\section*{Acid yield in a partly dried DNQ--novolac film: why does my water density come out negative?}

I am modelling a diazonaphthoquinone (DNQ)--novolac film that has been partly dried and is then exposed in a vacuum chamber. Light turns DNQ into a ketene. In my model each ketene does one of two things: it takes up one water molecule and becomes one carboxylic acid, or it reacts with one phenolic OH group of the novolac and becomes an ester.

The water density at the start is $w_0=120\,\mathrm{mol\,m^{-3}}$. The chamber supplies no water, and I take it that none leaves the film during the exposure except by reaction. By the end, $\xi=450\,\mathrm{mol\,m^{-3}}$ of ketene has formed and reacted. The competition enters through $\kappa=k_p[\mathrm{OH}]/k_w$, where $k_w$ and $k_p$ are the second-order rate constants with water and with phenolic OH. I hold $\kappa$ constant at an assumed $150\,\mathrm{mol\,m^{-3}}$.

I arrive at a Lambert function, choose the branch $W_{-1}$, and get negative water. Which line is wrong, and how much acid does the model really give?

\section*{Answer}

The rate equations are sound. The branch is wrong: the water left is given by $W_0$, and the acid density is $108\,\mathrm{mol\,m^{-3}}$. Below is the wrong route first, so that the faulty line can be picked out.

\subsection*{The attempt (wrong: its last step uses the wrong branch)}

Let $K$ be the ketene density, $w$ the water density and $\xi$ the ketene consumed so far, all per volume of film. The film is taken as uniform, and ketene has no other way to react. Then
\begin{equation}
\frac{dw}{dt}=-k_wKw,\qquad
\frac{d\xi}{dt}=k_wKw+k_p[\mathrm{OH}]K .
\end{equation}
Dividing the first equation by the second removes both $K$ and the time:
\begin{equation}
\frac{dw}{d\xi}=-\frac{w}{w+\kappa}.
\label{eq:ode}
\end{equation}
Separate the variables and integrate from the start, where $\xi=0$ and $w=w_0$:
\begin{equation}
\xi=\int_w^{w_0}\left(1+\frac{\kappa}{u}\right)du
=w_0-w+\kappa\ln\frac{w_0}{w}.
\label{eq:int}
\end{equation}
With $y=w/\kappa$ this becomes $y+\ln y=\ln(w_0/\kappa)+(w_0-\xi)/\kappa$. Taking the exponential of both sides gives
\begin{equation}
y\,e^{y}=x,\qquad
x=\frac{w_0}{\kappa}\,\exp\!\left(\frac{w_0-\xi}{\kappa}\right).
\label{eq:lam}
\end{equation}
Now comes the wrong step. ``Water falls during the exposure, so I need the lower branch. The software returns a complex number, so I keep its real part'':
\begin{equation}
w=\kappa\,\mathrm{Re}\,W_{-1}(x)\qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}
For the film above, $x=0.0886$ and $W_{-1}(x)=-4.16-3.89\,i$. The attempt therefore ends with
\begin{equation}
w=-625\,\mathrm{mol\,m^{-3}},\qquad
w_0-w=745\,\mathrm{mol\,m^{-3}}\qquad\text{(wrong)}.
\end{equation}

\subsection*{The symptom}

A density cannot be negative, so the first number already condemns the result. The second breaks two balances:
\begin{itemize}
\item Each acid uses one water, so the acid density cannot exceed $w_0=120\,\mathrm{mol\,m^{-3}}$.
\item Each acid uses one ketene, so it cannot exceed $\xi=450\,\mathrm{mol\,m^{-3}}$ either. The claimed acid does, which leaves a negative amount of ester, $-295\,\mathrm{mol\,m^{-3}}$.
\end{itemize}

There is a quicker check. Put $\xi=0$ into \eqref{eq:bad}. The film has not been exposed, so the formula ought to return $w_0$. It returns $-142\,\mathrm{mol\,m^{-3}}$ instead, and so reports acid before any ketene has formed.

\subsection*{The faulty line}

The faulty line is \eqref{eq:bad}. Equation \eqref{eq:lam} asks for a real, positive $y$, and its right-hand side $x$ is positive. The branch $W_{-1}$ is real for arguments from $-1/e$ up to, but not including, zero. For positive $x$ it is complex. The word ``lower'' describes how the two real branches lie on that negative interval; it has nothing to do with water falling as $\xi$ grows.

Keeping the real part does not repair the choice. If $a=\mathrm{Re}\,W_{-1}(x)$ is negative, then $a\,e^{a}$ is negative too, while $x$ is positive. So $a$ does not solve \eqref{eq:lam}.

One can also see when the sign becomes negative. For $x>0$, the standard convention places the imaginary part of $W_{-1}(x)$ between $-2\pi$ and $-\pi$. Write $W_{-1}(x)=a-iv$ with $\pi<v<2\pi$. The imaginary part of $(a-iv)e^{a-iv}$ must vanish, which requires $a\sin v+v\cos v=0$. The real part must equal $x$. Together,
\begin{equation}
a=-v\cot v,\qquad
x=-\frac{v}{\sin v}\,e^{-v\cot v}.
\label{eq:par}
\end{equation}
The logarithm of this $x$ has the derivative
\begin{equation}
\frac{d\ln x}{dv}=\frac{(1-v\cot v)^2+v^2}{v}>0,
\end{equation}
so $x$ rises steadily with $v$, from zero at $v\to\pi$ without bound as $v\to2\pi$. Each positive $x$ thus has one $v$. At $v=3\pi/2$ the cotangent is zero, hence $a=0$ and $x=3\pi/2$. Below that value of $x$ the cotangent is positive and $a$ is negative. The wrong formula therefore gives negative water whenever
\begin{equation}
\frac{w_0}{\kappa}\exp\!\left(\frac{w_0-\xi}{\kappa}\right)<\frac{3\pi}{2}.
\end{equation}
Your film meets this condition from the start, where the left-hand side is $1.78$, and the left-hand side falls as $\xi$ grows. If $x$ starts above $3\pi/2$, the real part is positive at first. A positive sign is thus no proof that the branch is right; the test at $\xi=0$ is the better one.

\subsection*{The mended derivation}

Keep everything up to \eqref{eq:lam} and solve it for real $y$. A negative $y$ makes $y\,e^y$ negative, and $y=0$ makes it zero, so neither can match a positive $x$. For $y>0$ the derivative $(1+y)e^y$ is positive, and $y\,e^y$ climbs from zero without bound. There is exactly one real solution, it is positive, and it is the principal branch $W_0(x)$. Hence
\begin{equation}
w=\kappa\,W_0\!\left[\frac{w_0}{\kappa}\exp\!\left(\frac{w_0-\xi}{\kappa}\right)\right],
\qquad
A=w_0-w,
\label{eq:good}
\end{equation}
where $A$ is the density of acid formed.

Two checks confirm it. At $\xi=0$ the argument is $(w_0/\kappa)e^{w_0/\kappa}$, which has the form $y\,e^y$ with $y=w_0/\kappa$, so $w=w_0$. For the slope, differentiate $y+\ln y=\ln x$ with respect to $\xi$:
\begin{equation}
\left(1+\frac1y\right)\frac{dy}{d\xi}=-\frac1\kappa
\quad\Longrightarrow\quad
\frac{dw}{d\xi}=-\frac{y}{1+y}=-\frac{w}{w+\kappa},
\end{equation}
which is \eqref{eq:ode} again.

The ester density $E$ is the rest of the ketene. From \eqref{eq:int},
\begin{equation}
E=\xi-A=\kappa\ln\frac{w_0}{w}.
\end{equation}
It is positive once $w<w_0$, so both balances that the attempt broke now hold.

For your film, $W_0(x)=0.0817$, and
\begin{align}
w&=12.3\,\mathrm{mol\,m^{-3}},\\
A&=108\,\mathrm{mol\,m^{-3}},\\
E&=342\,\mathrm{mol\,m^{-3}}.
\end{align}
The acid yield per ketene, averaged over the exposure, is $A/\xi=0.239$. The yield of the next ketene to react is $w/(w+\kappa)$. It begins at $0.444$ and has dropped to $0.0755$ by the end, because the water runs down while $\kappa$ stays fixed.

\subsection*{What ``exhausted'' means here}

Since $W_0(x)>0$ for $x>0$, some water is left at every finite $\xi$. From $y=x\,e^{-y}<x$ it follows that
\begin{equation}
0<w<w_0\exp\!\left(\frac{w_0-\xi}{\kappa}\right),
\end{equation}
so the water tends to zero and the acid tends to $w_0$ as $\xi$ grows. To find the ketene needed to bring the water down to a fraction $f$ of its starting value, put $w=fw_0$ into \eqref{eq:int}:
\begin{equation}
\xi_f=(1-f)\,w_0+\kappa\ln\frac1f .
\end{equation}
For $f=1/100$ and your parameters this is $810\,\mathrm{mol\,m^{-3}}$. The first term is the ketene that becomes acid, and the second is the ketene lost to ester on the way.

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lrr}
Quantity & $W_{-1}$, real part (wrong) & $W_0$ (right)\\
\hline
Water left, $\mathrm{mol\,m^{-3}}$ & $-625$ & $12.3$\\
Acid formed, $\mathrm{mol\,m^{-3}}$ & $745$ & $108$\\
Acid per ketene & $1.65$ & $0.239$
\end{tabular}
\end{center}

The wrong branch overstates the acid by $637\,\mathrm{mol\,m^{-3}}$, a factor of $6.91$. The difference also has a closed form. Taking the logarithm of the modulus of $W e^{W}=x$ on each branch gives $\mathrm{Re}\,W+\ln|W|=\ln x$. Subtracting one branch from the other yields
\begin{equation}
A_{\text{wrong}}-A
=\kappa\left[W_0(x)-\mathrm{Re}\,W_{-1}(x)\right]
=\kappa\ln\frac{|W_{-1}(x)|}{W_0(x)} .
\end{equation}
As $\xi$ grows, $x$ and $W_0(x)$ tend to zero, while $|W_{-1}(x)|$ stays above $\pi$ because its imaginary part does. The error therefore grows without bound, whereas the true acid density stays below $w_0$.

Solving $y\,e^y=x$ for $y$ is the step at which the two routes part; the figure shows the acid density that each branch then gives as $\xi$ grows, with $w_0=120\,\mathrm{mol\,m^{-3}}$ and $\kappa=150\,\mathrm{mol\,m^{-3}}$ held fixed. The wrong curve already starts above $w_0$ and stays above the line on which every ketene becomes acid. The right curve starts at zero and levels off towards $w_0$.

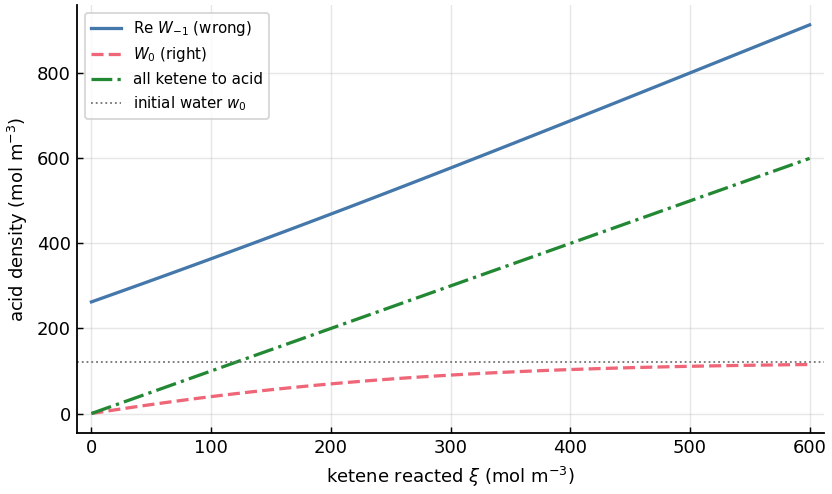

